# Which melts a gold grain first: its boundary or its interior?

A model polycrystalline gold contact film is heated at $t=0$ to a uniform, constant superheat. Its grains are cubes of edge $d$. Melt fronts enter from all six faces at speed $v$. Nuclei of negligible initial size also appear at random in the solid interior, at rate $J$ per volume and time, and grow as spheres at the same speed. Both $v$ and $J$ are constant and unknown.

## The data

These readings were made for the exercise and rounded as data are. Their standard errors are independent.

| Reading | Value |
|---|---|
| Fine grains: edge $d_1$ | 24 ± 1 nm |
| Fine grains: time $t_1$ to melt completely | 21 ± 1 ps |
| Coarse grains: time $t_h$ until half the central probe volume is molten | 95 ± 3 ps |

The probe volume lies at least 200 nm from every boundary, and its molten fraction is averaged over many grains. Both samples have the same superheat, hence the same $v$ and $J$.

## Step 1: front speed

**Predict:** how far does each front travel in a fine grain?

Opposite fronts meet after each has covered $d_1/2$. With boundary melting alone,
$$v=\frac{d_1}{2t_1},$$
which gives 571 m/s.

## Step 2: nucleation rate

**Predict:** which power of time governs interior melting?

A point is still solid at $t$ if no nucleus formed at any earlier $t'$ within the distance $v(t-t')$. The expected number of such nuclei is
$$\int_0^t J\,\frac{4\pi}{3}v^3(t-t')^3\,dt'=\frac{\pi}{3}Jv^3t^4 .$$
Counting fictitious nuclei in the melt changes nothing, since their fronts never overtake the existing one. Poisson statistics then give the solid fraction $\exp(-\pi Jv^3t^4/3)$. Setting it to $1/2$ yields
$$t_h=\left(\frac{3\ln2}{\pi Jv^3}\right)^{1/4},\qquad J=\frac{3\ln 2}{\pi v^3t_h^4}.$$
Hence $J$ is 4.36 × 10³¹ m⁻³ s⁻¹.

**Check both premises.** By $t_h$ a boundary front has travelled 54.3 nm, less than the probe's depth. In the fine grains, interior nuclei reach at most the expected volume fraction $1-2^{-(t_1/t_h)^4}$ by $t_1$, or 0.17 %.

## Step 3: crossover

Boundary fronts finish a grain in $d/(2v)$. This equals $t_h$ at
$$d_c=2vt_h=2\left(\frac{3v\ln2}{\pi J}\right)^{1/4},$$
here 109 nm.

**Predict:** does interior melting win as soon as $d>d_c$?

Compare half with half. Boundary fronts alone leave the solid fraction $(1-2vt/d)^3$, which is still above $1/2$ at $t_h$ if
$$d>\frac{d_c}{1-2^{-1/3}} .$$
The factor is 4.85. The edge must therefore exceed 526 nm, not merely $d_c$, for the half-melting time $t_h$ of the deep interior to be shorter than the time in which boundary fronts alone melt half the grain.

At $t_h$ the boundary fronts have consumed the whole grain of edge $d_c$, while the deep interior is only half molten; for an edge of 526 nm the boundary and interior curves cross at one half. The curves show the solid fraction against time for each mechanism alone, with $v$ fixed at 571 m/s and $J$ at 4.36 × 10³¹ m⁻³ s⁻¹.

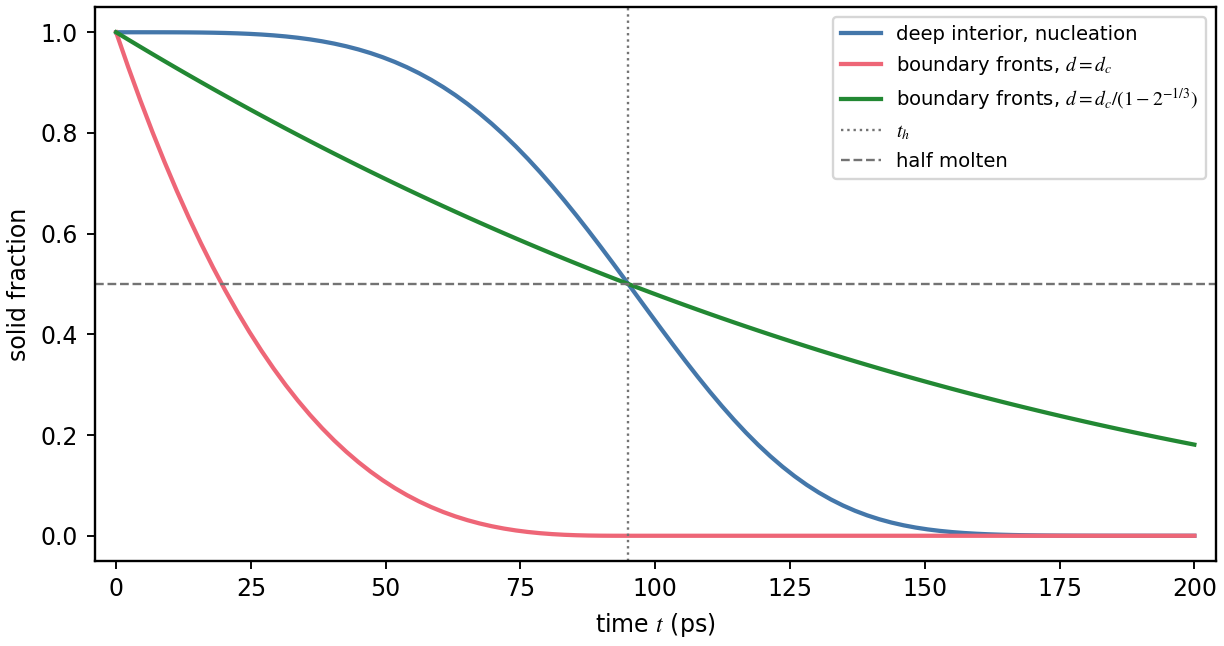

## Step 4: errors

Let $r_d,r_1,r_h$ be the relative standard errors of $d_1,t_1,t_h$. Inserting $v$ gives $J\propto t_1^3d_1^{-3}t_h^{-4}$ and $d_c=d_1t_h/t_1$. To first order,
$$r_v^2=r_d^2+r_1^2,\quad r_J^2=9r_v^2+16r_h^2,\quad r_{d_c}^2=r_v^2+r_h^2 .$$

**Predict:** may you instead combine $r_v$ and $r_J$ as if independent?

No. The same error in $v$ enters $J$ with exponent $-3$, so $\ln v$ and $\ln J$ have covariance $-3r_v^2$. Since $d_c\propto(v/J)^{1/4}$,
$$r_{d_c}^2=\tfrac1{16}\left(r_v^2+r_J^2+6r_v^2\right)=r_v^2+r_h^2 .$$
Dropping the covariance would give 5.9 % instead of 7.1 %.

| Inferred quantity | Value | Relative error |
|---|---|---|
| $v$ | 571 m/s | 6.3 % |
| $J$ | 4.36 × 10³¹ m⁻³ s⁻¹ | 23 % |
| $d_c$ | 109 nm | 7.1 % |

The crossover size is better determined than the nucleation rate because the readings enter $d_c$ with exponents $\pm1$, but $J$ with exponents of magnitude 3 and 4.